\section*{Planarisation length from a periodic density mask: predicting the response}

A trench-isolation test mask leaves raised oxide on a fraction $\rho$ of the area. This density varies sinusoidally between 30\,\% and 70\,\% with period $\lambda=10$\,mm. The oxide steps are $h_0=500$\,nm high, and the raised oxide is $z_0=900$\,nm thick above the stop layer. The polish would remove $D=400$\,nm from a blanket wafer. Afterwards the oxide thickness on the originally raised areas has a range $R$, maximum minus minimum. Take $R_0=90$\,nm as an illustrative reading.

\textbf{Question.} What planarisation length does this reading give? How does $R$ respond when the period, the planarisation length, the step height, the density range or the polishing time is changed, one at a time?

\subsection*{Model and baseline}

We assume features fine enough for the density to be a continuous field on an unbounded wafer, $\rho(x)=\bar\rho+\tfrac12\Delta\rho\cos(2\pi x/\lambda)$, with $\Delta\rho$ measured peak to peak. The pad is assumed to respond to an effective density $\rho_e$, the convolution of $\rho$ with
\begin{equation}
w(x,y)=\frac{1}{2\pi\sigma^2}\exp\left(-\frac{x^2+y^2}{2\sigma^2}\right).
\end{equation}
We define the planarisation length as $\sigma$, the standard deviation per axis, and take it to be independent of mask and time. The $y$ integral leaves a normalised Gaussian in $x$, which preserves the mean and multiplies the cosine by
\begin{equation}\label{eq:att}
A=e^{-u},\qquad u=\frac{2\pi^2\sigma^2}{\lambda^2}.
\end{equation}
The extremes of $\rho_e$ are therefore $\rho_\pm=\bar\rho\pm\tfrac12A\,\Delta\rho$.

By Preston's law at fixed speed, the removal rate is proportional to pressure. While a step remains, we let the raised areas carry the whole load, so they polish at the blanket rate divided by $\rho_e$ and the trenches are untouched. The step vanishes at $D=\rho_e h_0$, after which the blanket rate applies. The thickness removed from a raised area is
\begin{equation}\label{eq:removal}
d(\rho_e)=\begin{cases}
D/\rho_e, & D\le\rho_e h_0,\\
D+h_0(1-\rho_e), & D\ge\rho_e h_0.
\end{cases}
\end{equation}
Both branches decrease with $\rho_e$, so $R=d(\rho_-)-d(\rho_+)$. Provided that every step has cleared, $D\ge\rho_+h_0$, and the stop layer is still covered, $d(\rho_-)<z_0$,
\begin{equation}\label{eq:range}
R=h_0(\rho_+-\rho_-)=h_0\,\Delta\rho\,e^{-u}.
\end{equation}
Solving for the planarisation length gives
\begin{equation}\label{eq:sigma}
\sigma=\frac{\lambda}{\pi\sqrt2}\sqrt{\ln\frac{h_0\,\Delta\rho}{R}}.
\end{equation}
The reading gives $A=0.450$, $u=0.799$ and $\sigma=2.01$\,mm. The steps clear between $D=205$\,nm and $D=295$\,nm, and $d(\rho_-)=695$\,nm, so both conditions hold.

\subsection*{Predictions by reasoning}

Here $A$, $u$ and $\rho_\pm$ keep their baseline values.

\paragraph{Period.} A longer period puts dense and sparse regions farther apart than before, so the pad averages them less and $R$ rises. Doubling $\lambda$ divides the exponent by 4 and multiplies $R$ by $A^{-3/4}$. Halving $\lambda$ multiplies the exponent by 4 and $R$ by $A^3$.

\paragraph{Planarisation length.} A wider kernel averages more, so $R$ falls. Since $\partial\ln R/\partial\ln\sigma=-2u$, a fractional increase $f$ multiplies $R$ by $1-2uf$ to first order.

\paragraph{Step height and density range.} Neither enters the exponent, so $R$ is proportional to each. A taller step raises $R$, and narrowing the density range about the same mean lowers it.

\paragraph{Polishing time.} Once the steps have cleared, all points polish at the same rate, so a longer polish leaves $R$ unchanged. For $\rho_-h_0\le D<\rho_+h_0$, however, the thickest oxide still stands on a step $s=h_0-D/\rho_+$ and polishes faster than the thinnest. The range is still shrinking, so stopping there leaves it larger. Taking the second branch of \eqref{eq:removal} at $\rho_-$ and the first at $\rho_+$ gives
\begin{equation}\label{eq:short}
R=R_0+(1-\rho_+)\,s.
\end{equation}

\subsection*{Calculation}

For each change we evaluate the convolution numerically and apply \eqref{eq:removal} at both extremes. The last column is the length that \eqref{eq:sigma} returns from the new range and the new mask values. The stop layer stays covered in every row, and the steps clear in every row but the last.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Predicted $R/R_0$ & Calculated $R/R_0$ & $R$ (nm) & Inferred $\sigma$ (mm)\\
\hline
$\lambda$ doubled & 1.82 & 1.82 & 164 & 2.01\\
$\lambda$ halved & 0.0911 & 0.0911 & 8.20 & 2.01\\
$\sigma$ up 20\,\% & 0.681 & 0.704 & 63.3 & 2.41\\
$h_0$ up 20\,\% & 1.20 & 1.20 & 108 & 2.01\\
$\rho$ from 40 to 60\,\% & 0.500 & 0.500 & 45 & 2.01\\
$D=500$\,nm & 1 & 1 & 90 & 2.01\\
$D=240$\,nm & 1.42 & 1.42 & 128 & 1.50\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. For the wider kernel, the first-order estimate overstates the fall; the finite change multiplies $R$ by $\exp[-u(2f+f^2)]$. Changing the period, step height or density range moves $R$ but returns the same $\sigma$.

The short polish leaves a step of $s=93.2$\,nm and violates the clearing condition. Equation~\eqref{eq:sigma} then attributes the extra range in \eqref{eq:short} to weaker averaging and returns a length 25\,\% too small, although the kernel has not changed.

The plot below shows $R$ against $D$ for the baseline period $\lambda=10$\,mm and for twice and half that period, with $\sigma=2.01$\,mm, $h_0=500$\,nm and the baseline density range held fixed. The baseline range grows until the sparsest regions clear at $D=\rho_-h_0$, then shrinks until the densest clear at $D=\rho_+h_0$; the vertical lines mark these two points. Once its last step has cleared, each curve stays at the value given by \eqref{eq:range}, and \eqref{eq:sigma} applies only on this plateau.

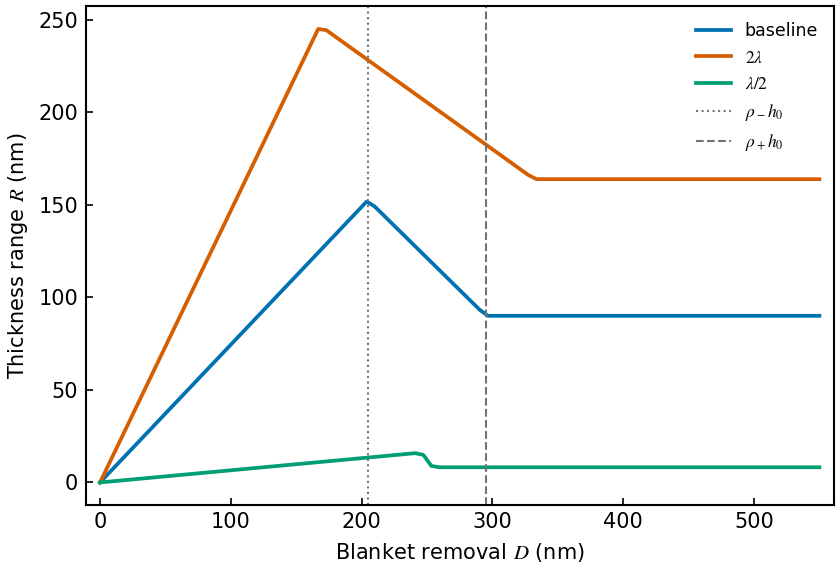

A reading error acts through $\partial\ln\sigma/\partial\ln R=-1/(2u)$. If $R_0$ is read 5\,\% too high, this slope predicts a length 3.1\,\% too small, and recalculating with \eqref{eq:sigma} gives 3.1\,\%.